\section*{Interface toughness against phase angle when mode II counts with a weight}

\subsection*{Question}

I am modelling an edge crack between an epoxy underfill and a SiN passivation layer. I set Dundurs' second parameter to $\beta=0$, and I let the crack grow when
\begin{equation}
G_{I}+\lambda G_{II}=\Gamma_I ,
\end{equation}
with $\lambda=$ 0.3. I need the total energy release rate at growth, $\Gamma(\psi)$, as a function of the phase angle $\psi$.

Pure mode I gives $\Gamma_I$ and pure mode II gives $\Gamma_I/\lambda$, so I joined the two with
\begin{equation}
\Gamma_{\rm lin}(\psi)=\Gamma_I\left[1+\left(\tfrac1\lambda-1\right)\sin^2\psi\right].
\label{eq:lin}
\end{equation}
A colleague has the $\sin^2\psi$ in the denominator instead. Which form follows from the criterion, and where does $\beta=0$ enter?

\subsection*{Answer}

Your colleague's form follows:
\begin{equation}
\Gamma(\psi)=\frac{\Gamma_I}{1+(\lambda-1)\sin^2\psi}.
\label{eq:main}
\end{equation}
Your expression agrees with it at both ends, but for $\lambda\neq1$ it differs everywhere in between. The condition $\beta=0$ enters earlier, where $G$ is split into $G_I=G\cos^2\psi$ and $G_{II}=G\sin^2\psi$. I derive that split first and then apply the criterion.

\subsubsection*{Premises and conventions}

\begin{enumerate}
\item Both materials are isotropic and linear elastic, and the deformation is plane strain. Near the tip they are half-planes: material 1 (underfill) fills $y>0$ and material 2 (nitride) fills $y<0$. The crack lies along $x<0$ and the bond along $x>0$, both on $y=0$. The crack stays in the interface.
\item $\beta=0$.
\item The crack faces carry no traction. Close to the tip, the tractions on the bonded line are
\begin{equation}
\sigma_{yy}=\frac{K_1}{\sqrt{2\pi x}},\qquad \sigma_{xy}=\frac{K_2}{\sqrt{2\pi x}},\qquad x>0,
\label{eq:trac}
\end{equation}
which defines $K_1$ and $K_2$. I take $K_1\ge0$, so that the singular field does not press the faces together.
\item The phase angle is defined by $K_1=|K|\cos\psi$ and $K_2=|K|\sin\psi$, with $|K|^2=K_1^2+K_2^2>0$ and $-\pi/2\le\psi\le\pi/2$.
\item Growth requires $G_I+\lambda G_{II}=\Gamma_I$. The constants $\Gamma_I>0$ and $\lambda>0$ belong to the interface and do not depend on $\psi$.
\end{enumerate}

For each material, $\mu$ is the shear modulus, $\nu$ is Poisson's ratio, and
\begin{equation}
\bar E=\frac{E}{1-\nu^2}=\frac{2\mu}{1-\nu},\qquad a=\frac{1-2\nu}{2\mu}.
\end{equation}
The interface modulus $E_*$ is defined by
\begin{equation}
\frac1{E_*}=\frac12\left(\frac1{\bar E_1}+\frac1{\bar E_2}\right).
\end{equation}

\subsubsection*{Step 1: what the tractions do to each half-plane}

Take a single half-plane, with the $z$ axis pointing into the body. Let $p(x)$ and $q(x)$ be the tractions applied to its surface in the $+z$ and $+x$ directions. Superposing Flamant's point-load solutions gives the surface slopes
\begin{equation}
u_z'(x)=-\frac{2}{\pi\bar E}\,{\rm PV}\!\!\int\frac{p(s)\,ds}{x-s}+a\,q(x),
\end{equation}
\begin{equation}
u_x'(x)=-\frac{2}{\pi\bar E}\,{\rm PV}\!\!\int\frac{q(s)\,ds}{x-s}-a\,p(x).
\end{equation}
Here PV denotes the principal value, and the free rigid rotation is set to zero because the tip field has slopes that decay away from the tip.

Write $\sigma=\sigma_{yy}$ and $\tau=\sigma_{xy}$ on $y=0$. The upper body has outward normal $-y$ and its inward axis is $z=y$, so $p=-\sigma$ and $q=-\tau$. The lower body has outward normal $+y$ and its inward axis is $z=-y$, so $p=-\sigma$, $q=\tau$ and $u_z=-u_y$.

Let $\delta_y$ and $\delta_x$ be the displacements of the upper surface minus those of the lower surface. Inserting the tractions and subtracting gives
\begin{equation}
\delta_y'=\frac{4}{\pi E_*}\,{\rm PV}\!\!\int\frac{\sigma(s)\,ds}{x-s}-(a_1-a_2)\,\tau(x),
\label{eq:dy}
\end{equation}
\begin{equation}
\delta_x'=\frac{4}{\pi E_*}\,{\rm PV}\!\!\int\frac{\tau(s)\,ds}{x-s}+(a_1-a_2)\,\sigma(x).
\label{eq:dx}
\end{equation}
The factor in front of the integrals comes from $2/\bar E_1+2/\bar E_2=4/E_*$.

\subsubsection*{Step 2: what $\beta=0$ removes}

With $\kappa=3-4\nu$ in plane strain, Dundurs' second parameter is
\begin{equation}
\beta=\frac{\mu_1(\kappa_2-1)-\mu_2(\kappa_1-1)}{\mu_1(\kappa_2+1)+\mu_2(\kappa_1+1)}.
\end{equation}
Divide the numerator and denominator by $\mu_1\mu_2$. Since $(\kappa-1)/\mu=4a$ and $(\kappa+1)/\mu=8/\bar E$, the numerator becomes $4(a_2-a_1)$ and the denominator becomes $16/E_*$. Therefore
\begin{equation}
a_2-a_1=\frac{4\beta}{E_*}.
\label{eq:beta}
\end{equation}

For $\beta=0$ the last terms of \eqref{eq:dy} and \eqref{eq:dx} vanish. Normal traction then produces normal separation and no sliding, while shear traction produces sliding and no normal separation. The two materials may still have different stiffnesses: the condition is $a_1=a_2$, not $E_1=E_2$.

\subsubsection*{Step 3: the opening behind the tip}

The tractions \eqref{eq:trac} must leave the bonded line closed. Their separation must therefore vanish for $x>0$, and this can be checked directly. Both components need the same integral,
\begin{equation}
J(x)={\rm PV}\!\!\int_0^\infty\frac{ds}{\sqrt s\,(x-s)}.
\end{equation}

\textbf{On the bond, $x>0$.} Put $s=xu^2$. Then
\begin{equation}
J(x)=\frac{2}{\sqrt x}\,{\rm PV}\!\!\int_0^\infty\frac{du}{1-u^2}.
\end{equation}
Cut out the interval $|s-x|<\eta x$, with $0<\eta<1$. In the variable $u$ the cut runs from $u_-=\sqrt{1-\eta}$ to $u_+=\sqrt{1+\eta}$. An antiderivative of the integrand is $\frac12\ln|(1+u)/(1-u)|$, which vanishes at $u=0$ and as $u\to\infty$. The two remaining pieces add up to
\begin{equation}
\frac12\ln\frac{(1+u_-)(u_+-1)}{(1-u_-)(1+u_+)}
=\ln\frac{1+u_-}{1+u_+},
\label{eq:pv}
\end{equation}
where I used $1-u_-=\eta/(1+u_-)$ and $u_+-1=\eta/(1+u_+)$. As $\eta\to0$, both $u_-$ and $u_+$ tend to 1 and the logarithm tends to zero. Hence $J=0$ on the bond. The separation is constant there, and since it vanishes at the tip, it vanishes along the whole bond.

If $\beta$ were not zero, the terms with $a_1-a_2$ would survive on the bond and pull it apart. The tractions \eqref{eq:trac} would then not solve the problem. This is the place where $\beta=0$ is needed.

\textbf{On the crack, $x=-r<0$.} Put $s=ru^2$. Then
\begin{equation}
J(-r)=-\frac{2}{\sqrt r}\int_0^\infty\frac{du}{1+u^2}=-\frac{\pi}{\sqrt r}.
\end{equation}
Since $d/dr=-d/dx$, the openings obey
\begin{equation}
\frac{d\delta_y}{dr}=\frac{4K_1}{E_*\sqrt{2\pi r}},\qquad
\frac{d\delta_x}{dr}=\frac{4K_2}{E_*\sqrt{2\pi r}}.
\end{equation}
Integrating from the tip, where both openings are zero, gives
\begin{equation}
\delta_y(r)=\frac{8K_1}{E_*}\sqrt{\frac{r}{2\pi}},\qquad
\delta_x(r)=\frac{8K_2}{E_*}\sqrt{\frac{r}{2\pi}}.
\label{eq:open}
\end{equation}

\subsubsection*{Step 4: the energy release rate and its two parts}

Let the crack advance from $x=0$ to $x=\Delta$ while the remote boundary displacements are held fixed, so that the outer loads do no work. Release the bond on this segment gradually, by scaling its tractions from their initial values down to zero. Linearity makes the separation grow in proportion to the traction already removed. The energy extracted per unit length of crack front is therefore half the product of initial traction and final separation, integrated over the segment.

The initial traction at $x$ is \eqref{eq:trac}. The final separation at $x$ is \eqref{eq:open} with $r=\Delta-x$, because the new tip sits at $x=\Delta$. The stress intensity factors of the new tip tend to $K_1$ and $K_2$ as $\Delta\to0$. Dividing the energy by $\Delta$ gives
\begin{equation}
G=\lim_{\Delta\to0}\frac{1}{2\Delta}\int_0^\Delta\left[\sigma_{yy}(x)\,\delta_y(\Delta-x)+\sigma_{xy}(x)\,\delta_x(\Delta-x)\right]dx .
\label{eq:closure}
\end{equation}
The first term defines $G_I$, the work of the normal traction. The second defines $G_{II}$, the work of the shear traction. Inserting the fields,
\begin{equation}
G_I=\lim_{\Delta\to0}\frac{1}{2\Delta}\,\frac{8K_1^2}{2\pi E_*}\int_0^\Delta\sqrt{\frac{\Delta-x}{x}}\,dx .
\end{equation}
The substitution $x=\Delta\sin^2\theta$ turns the integral into
\begin{equation}
\int_0^\Delta\sqrt{\frac{\Delta-x}{x}}\,dx
=2\Delta\int_0^{\pi/2}\cos^2\theta\,d\theta=\frac{\pi\Delta}{2}.
\end{equation}
The length $\Delta$ cancels, so the limit exists for each part separately. The shear term has the same integral, with $K_2$ in place of $K_1$. Thus
\begin{equation}
G_I=\frac{K_1^2}{E_*},\qquad G_{II}=\frac{K_2^2}{E_*},\qquad
G=\frac{K_1^2+K_2^2}{E_*}.
\label{eq:G}
\end{equation}
With the definition of the phase angle, this becomes
\begin{equation}
G_I=G\cos^2\psi,\qquad G_{II}=G\sin^2\psi .
\label{eq:split}
\end{equation}
The modulus $E_*$ has dropped out of the split: at given $G$ and $\psi$, the two shares do not depend on the stiffness of either material.

\subsubsection*{Step 5: applying the criterion}

Raise the load in proportion, starting from zero. Both stress intensity factors scale with the load, so $\psi$ stays fixed while $G$ grows as the square of the load. By definition, $\Gamma(\psi)$ is the value of $G$ at which the criterion is first met. Putting \eqref{eq:split} into the criterion with $G=\Gamma(\psi)$ gives
\begin{equation}
\Gamma(\psi)\left(\cos^2\psi+\lambda\sin^2\psi\right)=\Gamma_I .
\end{equation}
The bracket is positive because $\lambda>0$, so we may divide by it. Replacing $\cos^2\psi$ by $1-\sin^2\psi$ then gives \eqref{eq:main}:
\begin{equation}
\Gamma(\psi)=\frac{\Gamma_I}{\cos^2\psi+\lambda\sin^2\psi}
=\frac{\Gamma_I}{1+(\lambda-1)\sin^2\psi}.
\end{equation}

\subsubsection*{Step 6: how the toughness varies}

At $\psi=0$ the result is $\Gamma_I$, and at $\psi=\pm\pi/2$ it is $\Gamma_I/\lambda$. Between these ends, differentiation gives
\begin{equation}
\frac{d\Gamma}{d\psi}=\frac{\Gamma_I\,(1-\lambda)\sin2\psi}{\left[1+(\lambda-1)\sin^2\psi\right]^2}.
\label{eq:slope}
\end{equation}
For $0<\psi<\pi/2$ we have $\sin2\psi>0$, so the sign of the slope is the sign of $1-\lambda$. There are three cases:
\begin{itemize}
\item For $0<\lambda<1$, the toughness rises steadily from $\Gamma_I$ to $\Gamma_I/\lambda$. This is your case.
\item For $\lambda=1$, the toughness equals $\Gamma_I$ at every phase angle, and growth depends on the total $G$ alone.
\item For $\lambda>1$, the toughness falls from $\Gamma_I$ to $\Gamma_I/\lambda$.
\end{itemize}
Since $\psi$ enters through $\sin^2\psi$, reversing the direction of shear leaves $\Gamma$ unchanged.

\subsubsection*{Why the straight interpolation fails}

Take the reciprocal of \eqref{eq:main}:
\begin{equation}
\frac1{\Gamma(\psi)}=\frac{\cos^2\psi}{\Gamma_I}+\frac{\sin^2\psi}{\Gamma_I/\lambda}.
\label{eq:recip}
\end{equation}
The quantity that interpolates linearly in $\sin^2\psi$ is $1/\Gamma$, not $\Gamma$. Each mode uses up a fraction of its own critical energy release rate, $G_I/\Gamma_I$ or $G_{II}/(\Gamma_I/\lambda)$, and growth starts when the two fractions add up to 1.

The same fact has a geometric form. By \eqref{eq:G}, the criterion is the ellipse
\begin{equation}
K_1^2+\lambda K_2^2=E_*\Gamma_I
\label{eq:ellipse}
\end{equation}
in the plane of $K_1$ and $K_2$. Proportional loading moves along a ray at angle $\psi$ from the $K_1$ axis, and growth starts where the ray meets the ellipse. The squared distance from the origin to that point is $E_*\Gamma(\psi)$.

To compare your formula with the result, divide \eqref{eq:lin} by \eqref{eq:main} and multiply out:
\begin{equation}
\frac{\Gamma_{\rm lin}}{\Gamma}
=\left[1+\frac{1-\lambda}{\lambda}\sin^2\psi\right]\left[1-(1-\lambda)\sin^2\psi\right]
=1+\frac{(1-\lambda)^2}{\lambda}\sin^2\psi\cos^2\psi .
\label{eq:ratio}
\end{equation}
The terms linear in $\sin^2\psi$ and those quadratic in it have coefficients of equal size, $(1-\lambda)^2/\lambda$, and opposite sign. They combine into the product $\sin^2\psi\,(1-\sin^2\psi)$. For $\lambda\neq1$ the last term is positive at every mixed phase angle, so your interpolation overstates the toughness there. The factor $\sin^2\psi\cos^2\psi=\frac14\sin^22\psi$ peaks at $\psi=\pi/4$, which is where the relative error is largest.

\subsubsection*{Which phase angles can hold a given load}

For $0<\lambda<1$ the result can also be read backwards. Suppose the structure applies an energy release rate $G$ with $\Gamma_I<G<\Gamma_I/\lambda$. Setting $\Gamma(\psi_c)=G$ and solving for the angle gives
\begin{equation}
\sin^2\psi_c=\frac{1-\Gamma_I/G}{1-\lambda}.
\label{eq:crit}
\end{equation}
The right side lies between 0 and 1 for the stated range of $G$, so there is one such angle between 0 and $\pi/2$. Because $\Gamma$ rises with $|\psi|$, the criterion is not reached for $|\psi|>\psi_c$, and it is reached or exceeded for $|\psi|\le\psi_c$.

\subsubsection*{Numbers for your underfill on nitride}

Here is a model interface with your $\lambda=$ 0.3. I assume a mode I toughness $\Gamma_I=$ 10 J/m$^2$, a Young's modulus of 8 GPa for the underfill and 200 GPa for the nitride, and a Poisson's ratio of 0.25 for the nitride. The numbers below belong to this model.

The underfill's Poisson's ratio is not free, because $\beta=0$ demands $a_1=a_2$. With $2\mu=E/(1+\nu)$ this reads
\begin{equation}
(1-2\nu_1)(1+\nu_1)=Q,\qquad Q=\frac{E_1}{E_2}(1-2\nu_2)(1+\nu_2),
\end{equation}
whose positive root is
\begin{equation}
\nu_1=\frac{\sqrt{9-8Q}-1}{4}.
\end{equation}
This gives $\nu_1=$ 0.4916, and the interface modulus is $E_*=$ 20.1 GPa.

Now load the crack at a phase angle of 60 degrees. Equation \eqref{eq:main} gives
\begin{center}
$\Gamma(\psi)=$ 21.1 J/m$^2$.
\end{center}
At growth, the normal part is $G_I=$ 5.26 J/m$^2$ and the shear part is $G_{II}=$ 15.8 J/m$^2$. Adding the first to $\lambda$ times the second returns $\Gamma_I$. The corresponding stress intensity factors are $K_1=$ 0.325 MPa\,m$^{1/2}$ and $K_2=$ 0.563 MPa\,m$^{1/2}$. In pure mode II the toughness would reach 33.3 J/m$^2$.

Your straight interpolation would give 27.5 J/m$^2$ at the same phase angle, which is 1.31 times the value that follows from the criterion.

Your straight interpolation $\Gamma_{\rm lin}$ lies above the toughness $\Gamma$ from the criterion at every mixed phase angle, and the two meet only in pure mode I and pure mode II. Both are plotted against $\psi$, with $\lambda=$ 0.3 and $\Gamma_I=$ 10 J/m$^2$ held fixed.

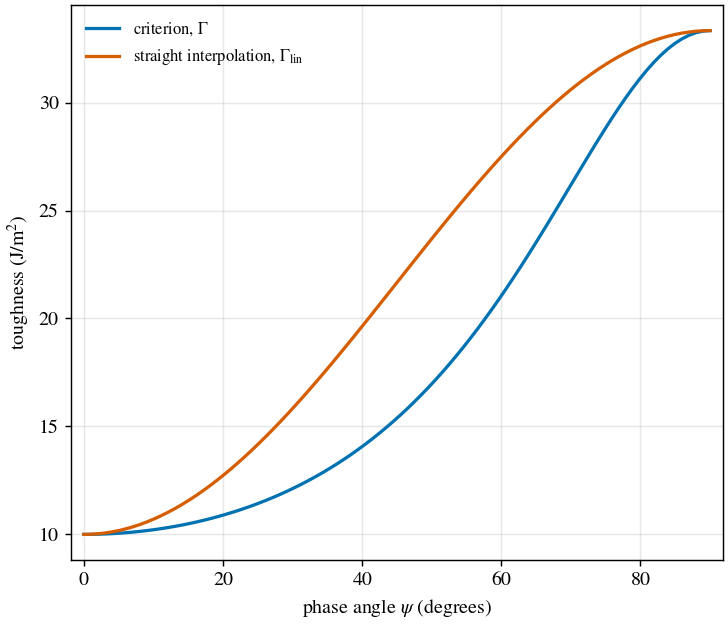

Finally, let the structure apply $G=$ 15 J/m$^2$ at this phase angle. That is more than $\Gamma_I$, yet the weighted sum $G_I+\lambda G_{II}$ is 7.12 J/m$^2$, which is below $\Gamma_I$, so the crack does not grow. By \eqref{eq:crit}, the limiting phase angle for this $G$ is 43.6 degrees. If the loading turned toward mode I until $\psi$ fell to that angle, with $G$ unchanged, the same crack would start to grow.